Dear colleague,

Defects that disappear by hopping to fixed sinks anneal out in a stage whose temperature follows from their hop rate and the strength of the sinks. I shall derive for you that a single isothermal anneal of duration $t$ removes the fraction $1-1/e$ of such defects at the temperature

$$T_a=\frac{E_m}{k_B\ln\left(\nu t a^2S/6\right)}. \tag{1}$$

Here $E_m$ is the migration energy, $\nu$ the prefactor of the total hop rate, $a$ the jump length, $S$ the sink strength, $k_B$ Boltzmann's constant and $e$ the base of the natural logarithm. I then derive the width of the stage and its displacement when you carry one sample through a series of anneals, and evaluate the results for a model of divacancies lost to oxygen traps in Czochralski silicon.

## Premises

**Premise 1: hopping.** The defect moves through a cubic crystal by jumps of a single length $a$. The jumps occur at random instants, at the total rate

$$\Gamma=\nu\exp\left(-\frac{E_m}{k_BT}\right). \tag{2}$$

"Total" means summed over all destinations open to the defect, so that $1/\Gamma$ is the mean time between jumps and the number of destinations is contained in $\nu$. The quantities $\nu$, $a$ and $E_m>0$ are independent of the temperature $T$. The choice of a jump depends on the present position and not on the earlier path, and the jump vectors open at any position average to zero.

**Premise 2: continuum.** The defects do not interact with one another. Their concentration outside the traps obeys the diffusion equation, with the coefficient that reproduces the mean square displacement of the hopping motion.

**Premise 3: traps.** The sinks are immobile traps, placed at random with a uniform mean number density $N$ and initially uncorrelated with the defects. A defect that comes to the distance $R$ from the centre of a trap is captured and does not return. Beyond that distance it feels no force. The capture radius $R$ is independent of temperature.

**Premise 4: independent traps.** The traps are dilute, $NR^3\ll1$. The capture rate per unit defect concentration is calculated for one trap in an unbounded medium. The population loses defects, per unit volume, at $N$ times this rate coefficient times its current mean concentration.

**Premise 5: traps in excess.** The initial defect concentration $c_0$ is much smaller than $N$, and $N$ is held constant. I relax this premise in Step 6.

**Premise 6: no other channel.** During the anneal the defects are not created, do not dissociate or recombine, and do not cross the surfaces of the sample. Heating and cooling take no time, and nothing moves between anneals.

Throughout, $c$ is the mean concentration of untrapped defects and $f=c/c_0$ is the fraction that remains. Removing the fraction $1-1/e$ means reaching $f=1/e$.

## Step 1. From the hop rate to the diffusion coefficient

After $n$ jumps $\mathbf l_1,\dots,\mathbf l_n$ the displacement $\mathbf r$ is their sum. Squaring it and averaging over paths gives

$$\langle r^2\rangle_n=na^2+2\sum_{i<j}\langle\mathbf l_i\cdot\mathbf l_j\rangle .$$

To evaluate a cross term, hold the path fixed up to the moment before jump $j$. The earlier vector $\mathbf l_i$ is then fixed, while $\mathbf l_j$ averages to zero by Premise 1. Every cross term therefore vanishes, and $\langle r^2\rangle_n=na^2$. At constant temperature the mean number of jumps in the time $t$ is $\Gamma t$, so that

$$\langle r^2\rangle=\Gamma a^2t. \tag{3}$$

In the continuum description the diffusion coefficient is a tensor of second rank. A tensor of this rank that is invariant under the cubic symmetry operations is a multiple of the unit tensor, so one number $D$ describes the diffusion. The probability density $p$ of a defect released at the origin of a crystal without traps obeys $\partial p/\partial t=D\nabla^2p$. Multiply this equation by $r^2$ and integrate twice by parts. The boundary terms vanish because $p$ falls off as a Gaussian, and with $\nabla^2r^2=6$ we obtain

$$\frac{d\langle r^2\rangle}{dt}=D\int r^2\nabla^2p\,d^3r=D\int p\,\nabla^2r^2\,d^3r=6D .$$

Premise 2 requires this to agree with Eq. (3). Hence

$$D=\frac{\Gamma a^2}{6}=\frac{\nu a^2}{6}\exp\left(-\frac{E_m}{k_BT}\right). \tag{4}$$

The 6 in this equation is twice the dimension of space; the number of neighbouring positions has already been counted in $\Gamma$.

For the divacancy I use the following hopping model. In the diamond lattice the bonds from a site of one sublattice are four tetrahedral vectors $\mathbf d_1,\dots,\mathbf d_4$ of length $d$, with $\mathbf d_i\cdot\mathbf d_j=-d^2/3$ for $i\ne j$. The bonds from a site of the other sublattice are their negatives. The divacancy consists of the two empty ends of a bond, and its position is the midpoint of that bond. One hop carries it to any of the six bonds that share a site with the present one, each at the rate $\Gamma/6$.

Take the bond from the origin to $\mathbf d_1$, with midpoint $\mathbf d_1/2$. The other bonds at the origin have the midpoints $\mathbf d_j/2$, and those at the far end have the midpoints $\mathbf d_1-\mathbf d_j/2$, with $j=2,3,4$. The six jump vectors and their common squared length are therefore

$$\mathbf l=\pm\tfrac12\left(\mathbf d_j-\mathbf d_1\right),\qquad a^2=\tfrac14\left(2d^2+\tfrac23d^2\right)=\tfrac23d^2 .$$

They cancel in pairs, so the model satisfies Premise 1. The length to insert in Eq. (4) is this displacement of the midpoint.

## Step 2. Capture by one trap

Temperature and time enter the diffusion equation through the product $D\,dt$. I therefore introduce the exposure

$$\theta(t)=\int_0^tD(t')\,dt', \tag{5}$$

which has the dimension of an area. A solution written in terms of $\theta$ holds for any temperature history.

Put a trap at the origin, and let $u(r,\theta)$ be the defect concentration around it divided by its initial value. The problem is spherically symmetric, so

$$\frac{\partial u}{\partial\theta}=\frac1r\frac{\partial^2(ru)}{\partial r^2},\qquad r>R .$$

Premise 3 supplies the initial condition $u(r,0)=1$ and the absorbing boundary $u(R,\theta)=0$. Far from the trap $u$ tends to 1.

The substitution $w=r(1-u)$ gives the one-dimensional equation $\partial w/\partial\theta=\partial^2w/\partial r^2$, with $w=0$ initially and $w=R$ at $r=R$. Seek $w$ as a function of the single variable $z=(r-R)/(2\sqrt\theta)$. The equation becomes $w''+2zw'=0$, where the primes denote derivatives with respect to $z$, so $w'$ is proportional to $\exp(-z^2)$. The boundary condition fixes $w=R$ at $z=0$, and the initial condition fixes $w\to0$ as $z\to\infty$. Thus $w=R\operatorname{erfc}z$, where $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty\exp(-s^2)\,ds$, and

$$u(r,\theta)=1-\frac Rr\operatorname{erfc}\left(\frac{r-R}{2\sqrt\theta}\right). \tag{6}$$

Differentiation gives

$$\frac{\partial u}{\partial r}=\frac{R}{r^2}\operatorname{erfc}z+\frac Rr\,\frac{\exp(-z^2)}{\sqrt{\pi\theta}},$$

which equals $1/R+1/\sqrt{\pi\theta}$ on the capture sphere. By Fick's law the inward current density, per unit concentration, is $D$ times this gradient. Multiplying by the area $4\pi R^2$ gives the rate coefficient of one trap:

$$K=4\pi RD\left(1+\frac{R}{\sqrt{\pi\theta}}\right). \tag{7}$$

The first term belongs to the steady profile $u=1-R/r$, which Eq. (6) approaches at large $\theta$. The second is a transient that decays as this depleted region forms around the trap.

## Step 3. The sink strength and the decay law

By Premise 4 the mean concentration obeys $dc/dt=-NKc$. Insert Eq. (7), divide by $Dc$ and use $d\theta=D\,dt$:

$$\frac{d\ln f}{d\theta}=-S\left(1+\frac{R}{\sqrt{\pi\theta}}\right),\qquad S=4\pi RN. \tag{8}$$

The coefficient $S$ is the sink strength. In this convention it is an inverse area and contains no factor of $D$. By Premises 3 and 5 it is independent of both temperature and time.

The singularity at $\theta=0$ is integrable, and integration from $f=1$ gives

$$\ln f=-S\theta-2SR\sqrt{\theta/\pi}.$$

Define the dimensionless exposure $x=S\theta$ and the dilution parameter $\varepsilon=\sqrt{NR^3}$. Since $R^2S/\pi=4NR^3$, the magnitude of the last term is $2R\sqrt{S/\pi}\,\sqrt x=4\varepsilon\sqrt x$, and

$$f=\exp\left(-x-4\varepsilon\sqrt x\right). \tag{9}$$

At fixed $x$ the transient term vanishes as $\varepsilon\to0$. I call this the dilute limit and work in it, except in Step 6, where I calculate the effect of a finite $\varepsilon$. In the dilute limit

$$\frac{dc}{dt}=-DSc,\qquad f=\exp(-x),\qquad x=S\int_0^tD\,dt'. \tag{10}$$

By a sink-controlled stage I mean one that obeys Eq. (10) with constant $S$. If several families of traps capture independently, their loss rates add, and $S$ is the sum of their sink strengths.

Your implanted defects may have a depth profile. Suppose that the loss law holds locally and that $S$ is uniform. The local mean concentration then obeys

$$\frac{\partial c}{\partial t}=D\nabla^2c-DSc .$$

Integrate over the sample. By the divergence theorem the first term on the right becomes the flux through the surfaces, which is zero by Premise 6. The total number of defects thus obeys Eq. (10), whatever the shape of the profile, and $f$ can be read as the surviving fraction of that number.

Equation (10) also fixes how many jumps a defect makes before capture. At constant temperature the probability of capture between $t$ and $t+dt$ is $DS\exp(-DSt)\,dt$. The mean lifetime is therefore

$$\tau=\int_0^\infty t\,DS\exp(-DSt)\,dt=\frac1{DS}.$$

Multiplying by the hop rate and using Eq. (4) gives the mean number of jumps,

$$\bar n=\Gamma\tau=\frac{6}{a^2S}. \tag{11}$$

The temperature has cancelled. The traps determine how many jumps are needed, and the temperature determines how long these jumps take.

## Step 4. The temperature of the stage

Hold a previously unannealed sample at the temperature $T$ for the time $t$. Then $x=DSt$, and Eq. (4) turns this into

$$x(T)=\Lambda\exp\left(-\frac{E_m}{k_BT}\right),\qquad \Lambda=\frac{\nu ta^2S}{6}=\frac{\nu t}{\bar n}. \tag{12}$$

By Eq. (10) the remaining fraction is

$$f(T)=\exp\left[-\Lambda\exp\left(-\frac{E_m}{k_BT}\right)\right]. \tag{13}$$

The condition $f=1/e$ is equivalent to $x=1$. As $T$ rises from zero to infinity, $x(T)$ increases strictly from 0 towards $\Lambda$. For $\Lambda>1$ there is consequently one temperature $T_a$ with $x(T_a)=1$. For $\Lambda\le1$ no finite temperature removes the fraction $1-1/e$ in the time allowed.

Take $\Lambda>1$ and write $L=\ln\Lambda$, which is then positive. The logarithm of the condition $x(T_a)=1$ reads

$$L-\frac{E_m}{k_BT_a}=0 .$$

Solving for the temperature gives

$$\boxed{\,T_a=\frac{E_m}{k_BL}=\frac{E_m}{k_B\ln\left(\nu ta^2S/6\right)}\,}$$

and this is Eq. (1). It holds under Premises 1 to 6, in the dilute limit, for a single isothermal anneal with $\nu ta^2S/6>1$. By Eqs. (2) and (12) the same condition can be written $\Gamma(T_a)\,t=\bar n$. The stage lies at the temperature at which the mean number of jumps that a free defect makes during the anneal equals the mean number needed to find a trap.

## Step 5. Width of the stage and dependence on time and traps

With $E_m/k_B=LT_a$, Eq. (12) becomes $x=\exp[L(1-T_a/T)]$. Solving for $T$ gives the temperature at which a single anneal produces any prescribed exposure:

$$T(x)=\frac{T_a}{1-(\ln x)/L},\qquad 0<x<\Lambda. \tag{14}$$

A remaining fraction $f$ corresponds to $x=\ln(1/f)$. I define the width $W$ of the stage as the interval in which $f$ falls from 9/10 to 1/10. For $\Lambda>\ln10$ it is

$$W=\frac{T_a}{1-(\ln\ln10)/L}-\frac{T_a}{1-[\ln\ln(10/9)]/L}. \tag{15}$$

The slope of the annealing curve follows from $df/dT=-f\,dx/dT$ and $dx/dT=xLT_a/T^2$. At $T_a$, where $x=1$ and $f=1/e$, it is

$$\left.\frac{df}{dT}\right|_{T_a}=-\frac{L}{e\,T_a}. \tag{16}$$

The number $L$ thus fixes both the ratio $E_m/(k_BT_a)$ and the relative width $W/T_a$. A stage of finite width results from a single migration energy, with no distribution of barriers.

Now multiply the product $tS$ by a factor $q$, by changing either the duration or the trap density. This adds $\ln q$ to $L$, so that, provided $q\Lambda>1$, the stage moves to

$$T_a'=\frac{T_a}{1+(\ln q)/L}. \tag{17}$$

Longer anneals and denser traps both lower the stage, and equal factors in the two have equal effects. The initial concentration $c_0$ does not appear, so within the premises the stage stays in place when you change the number of defects at fixed $S$.

You can use this dependence to separate the migration energy from the prefactors. Anneal two sets of identical samples for the durations $t_1$ and $t_2$, and let their stage temperatures be $T_{a1}$ and $T_{a2}$. Equation (1) gives $E_m/(k_BT_{ai})=\ln(\nu a^2S/6)+\ln t_i$ for each set, with any common unit of time. Subtracting the two equations eliminates $\nu a^2S$:

$$E_m=\frac{k_B\ln(t_2/t_1)}{1/T_{a2}-1/T_{a1}}. \tag{18}$$

Either stage temperature then yields the product $\nu a^2S$. Its three factors cannot be separated by these annealing curves, because Eq. (13) depends on them through that product.

## Step 6. The capture transient and the consumption of traps

Each of these two effects changes the exposure at which $f$ reaches $1/e$. Equation (14) converts the changed exposure into a temperature, since it follows from the definition of $x$ and Eq. (4), independently of the form of $f(x)$. I treat the effects one at a time.

First keep $\varepsilon$ finite. By Eq. (9) the condition $f=1/e$ is $x+4\varepsilon\sqrt x=1$, a quadratic equation for $\sqrt x$. Its positive root gives

$$x_\varepsilon=\left(\sqrt{1+4\varepsilon^2}-2\varepsilon\right)^2=1-4\varepsilon+O(\varepsilon^2). \tag{19}$$

Since $\sqrt{1+4\varepsilon^2}<1+2\varepsilon$, we have $x_\varepsilon<1$, and the stage temperature $T(x_\varepsilon)$ lies below $T_a$. Expanding Eq. (14) about $x=1$ gives $T(x)-T_a=T_a(x-1)/L$ to first order in $x-1$. To first order in $\varepsilon$ the shift is therefore $-4\varepsilon T_a/L$.

Next return to the dilute limit, take a uniform defect concentration, and let every capture use up one trap. Let $N$ and $S$ now denote the initial values, and put $\eta=c_0/N<1$. The density of free traps is $N-(c_0-c)=N(1-\eta+\eta f)$, and the decay law becomes

$$\frac{df}{dx}=-f\,(1-\eta+\eta f).$$

For $g=1/f$ this is the linear equation $dg/dx=(1-\eta)g+\eta$, with $g=1$ at $x=0$. Its solution is $g=\{\exp[(1-\eta)x]-\eta\}/(1-\eta)$, so that

$$f=\frac{1-\eta}{\exp[(1-\eta)x]-\eta}. \tag{20}$$

Setting $f=1/e$ and solving for the exposure gives

$$x_\eta=\frac{\ln[\eta+(1-\eta)e]}{1-\eta}=1+\frac{\eta}{e}+O(\eta^2). \tag{21}$$

The consumption of traps moves the stage up to $T(x_\eta)$. To first order in $\eta$ the shift is $\eta T_a/(eL)$. Equation (1) is recovered from the two cases as $\varepsilon$ and $\eta$ tend to zero.

## Step 7. Successive anneals of one sample

If you carry the same sample through anneals at rising temperatures, it enters each anneal with part of its defects already lost. Take again the dilute limit with constant $S$. Let there be $M$ anneals, each of duration $t$, separated by the temperature increment $\Delta>0$ and ending at the temperature $T$. Their temperatures are $T-m\Delta$ with $m=0,\dots,M-1$, all of them positive.

By Eq. (10) the exposures add:

$$x_M(T)=\Lambda\sum_{m=0}^{M-1}\exp\left[-\frac{E_m}{k_B(T-m\Delta)}\right],\qquad f=\exp(-x_M). \tag{22}$$

Factor out the last anneal, using $1/(T-m\Delta)-1/T=m\Delta/[T(T-m\Delta)]$. This gives $x_M(T)=x(T)\,G(T)$, with $x(T)$ from Eq. (12) and

$$G(T)=\sum_{m=0}^{M-1}\exp\left[-\frac{E_m\,m\Delta}{k_BT\,(T-m\Delta)}\right]. \tag{23}$$

The term with $m=0$ equals 1 and the others are positive, so $G\ge1$. Because $T-m\Delta\le T$, term $m$ is at most $\exp(-m\beta)$, where $\beta(T)=E_m\Delta/(k_BT^2)$. Extending the resulting geometric series to infinity gives

$$1\le G(T)<\frac{1}{1-\exp[-\beta(T)]}. \tag{24}$$

Let $T_c$ be the final temperature of a series that leaves the fraction $1/e$. Every term of Eq. (22) increases with $T$, so for given $M$ and $\Delta$ there is at most one such temperature. Taking the logarithm of $x(T_c)\,G(T_c)=1$ yields the implicit equation

$$T_c=\frac{E_m}{k_B\left[L+\ln G(T_c)\right]}. \tag{25}$$

From $G\ge1$ it follows that $T_c\le T_a$. Since $\beta$ decreases with temperature, this implies $\beta(T_c)\ge\beta_a$, where $\beta_a=\beta(T_a)=L\Delta/T_a$. Equation (24) then gives $G(T_c)<1/[1-\exp(-\beta_a)]$. Inserting this in Eq. (25), we obtain bounds that hold for any number of anneals:

$$\frac{T_a}{1-\ln[1-\exp(-\beta_a)]/L}<T_c\le T_a. \tag{26}$$

The lower bound approaches $T_a$ as $\beta_a$ grows. You can therefore apply Eq. (1) directly when each temperature has its own fresh sample. For a single sample annealed in steps, Eq. (25) takes its place, and Eq. (26) limits the difference between the two.

## Numerical illustration: divacancies and oxygen traps

I model Czochralski silicon as a diamond lattice with immobile oxygen traps, in which divacancies hop as described in Step 1. Each anneal lasts 30 min. The following parameters are assumed, and all the results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Migration energy $E_m$ | 1.3 eV |
| Jump length $a$ | 0.2 nm |
| Capture radius $R$ | 0.5 nm |
| Oxygen trap density $N$ | 10¹⁸ cm⁻³ |
| Initial divacancy concentration $c_0$ | 10¹⁶ cm⁻³ |

I also assume that the prefactor of the total hop rate equals the Debye frequency, $\nu=k_B\Theta_D/h$, where $h$ is Planck's constant. With the compiled Debye temperature of silicon, $\Theta_D$ = 645 K (Råsander 2015), this gives $\nu$ = 1.34 × 10¹³ s⁻¹.

The sink strength of Eq. (8) is $S$ = 6.28 × 10¹¹ cm⁻². By Eq. (11) a divacancy makes on average 2.39 × 10⁴ jumps before capture. Equation (12) gives $\Lambda$ = 1.01 × 10¹², which satisfies the condition $\Lambda>1$, and its logarithm is $L$ = 27.64. Equation (1) then places the stage at

**$T_a$ = 545.7 K, or 272.6 °C.**

At this temperature the total hop rate is 13.3 s⁻¹ and the diffusion coefficient is 8.84 × 10⁻¹⁶ cm²/s, so that the mean lifetime $1/(DS)$ equals the duration of the anneal.

By Eq. (14), nine tenths of the divacancies survive a single anneal at 504.6 K, and one tenth survive at 562.7 K. The width is $W$ = 58.1 K. According to Eq. (17), a tenfold duration or a tenfold oxygen density lowers the stage to 503.8 K, and a tenth of either raises it to 595.3 K.

The parameters of Step 6 are $\varepsilon$ = 0.0112 and $\eta$ = 0.010. From Eqs. (14) and (19), the capture transient lowers the stage by 0.88 K. From Eqs. (14) and (21), the consumption of traps raises it by 0.073 K.

Now let the anneals start at 440 K and rise in increments of 20 K. The table compares fresh samples, described by Eqs. (12) and (13), with one sample that passes through all the steps, described by Eq. (22). Both columns of fractions refer to the dilute limit with constant $S$.

| Step | $T$ (K) | Exposure $x$ of this step | $f$, fresh sample | $f$, same sample |
|---|---|---|---|---|
| 1 | 440 | 0.00130 | 0.999 | 0.999 |
| 2 | 460 | 0.00579 | 0.994 | 0.993 |
| 3 | 480 | 0.0227 | 0.978 | 0.971 |
| 4 | 500 | 0.0799 | 0.923 | 0.896 |
| 5 | 520 | 0.255 | 0.775 | 0.695 |
| 6 | 540 | 0.746 | 0.474 | 0.329 |
| 7 | 560 | 2.02 | 0.132 | 0.0435 |
| 8 | 580 | 5.12 | 0.00595 | 2.59 × 10⁻⁴ |

The fresh samples cross $f=1/e$ = 0.368 between the sixth and seventh temperatures, whereas the single sample crosses it during the sixth step. For a series of six anneals with this increment, Eq. (25) gives $G(T_c)$ = 1.48 and $T_c$ = 538.0 K. This lies between $T_a$ and the lower bound of Eq. (26), which for $\beta_a$ = 1.01 is 537.0 K.

In this model you would thus find the fraction $1-1/e$ of the divacancies trapped after one anneal of 30 min at 545.7 K, or after six such anneals of one sample ending at 538.0 K. The difference of 7.7 K exceeds the magnitudes of the shifts from the capture transient and the consumption of traps taken together.

Step 7 predicts a displacement of the whole stage, which you see in the plot of the remaining fraction after one anneal at $T$, Eq. (13), and after six anneals that rise in increments of 20 K and end at $T$, Eq. (22). Each anneal lasts 30 min, and both curves refer to the dilute limit with constant $S$. They have nearly the same shape, but the exposure accumulated in the earlier anneals brings the crossing of $f=1/e$ down from $T_a$ = 545.7 K to $T_c$ = 538.0 K.

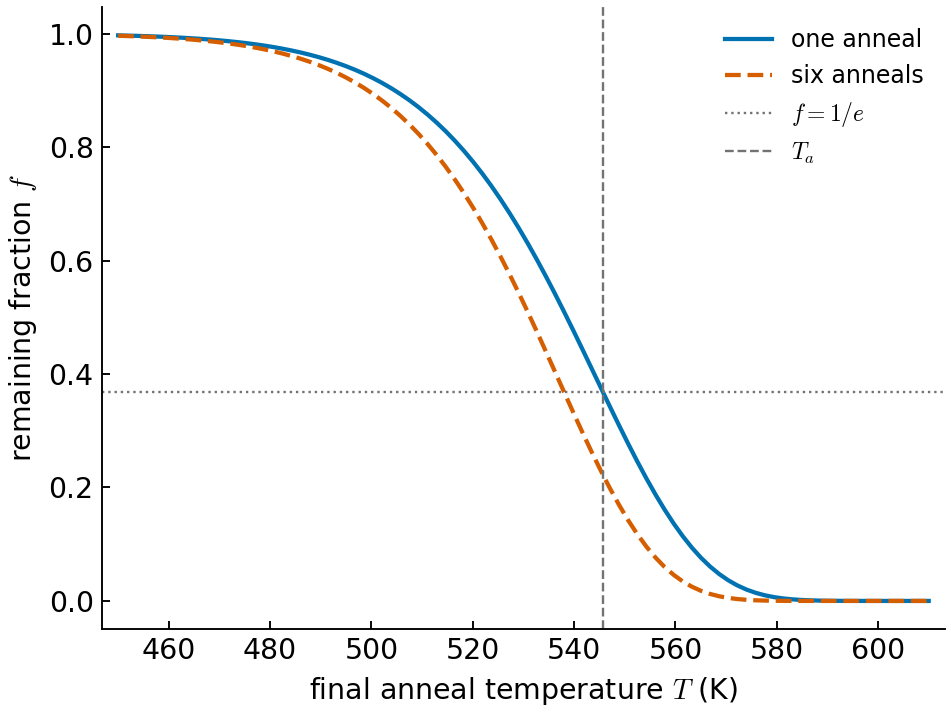

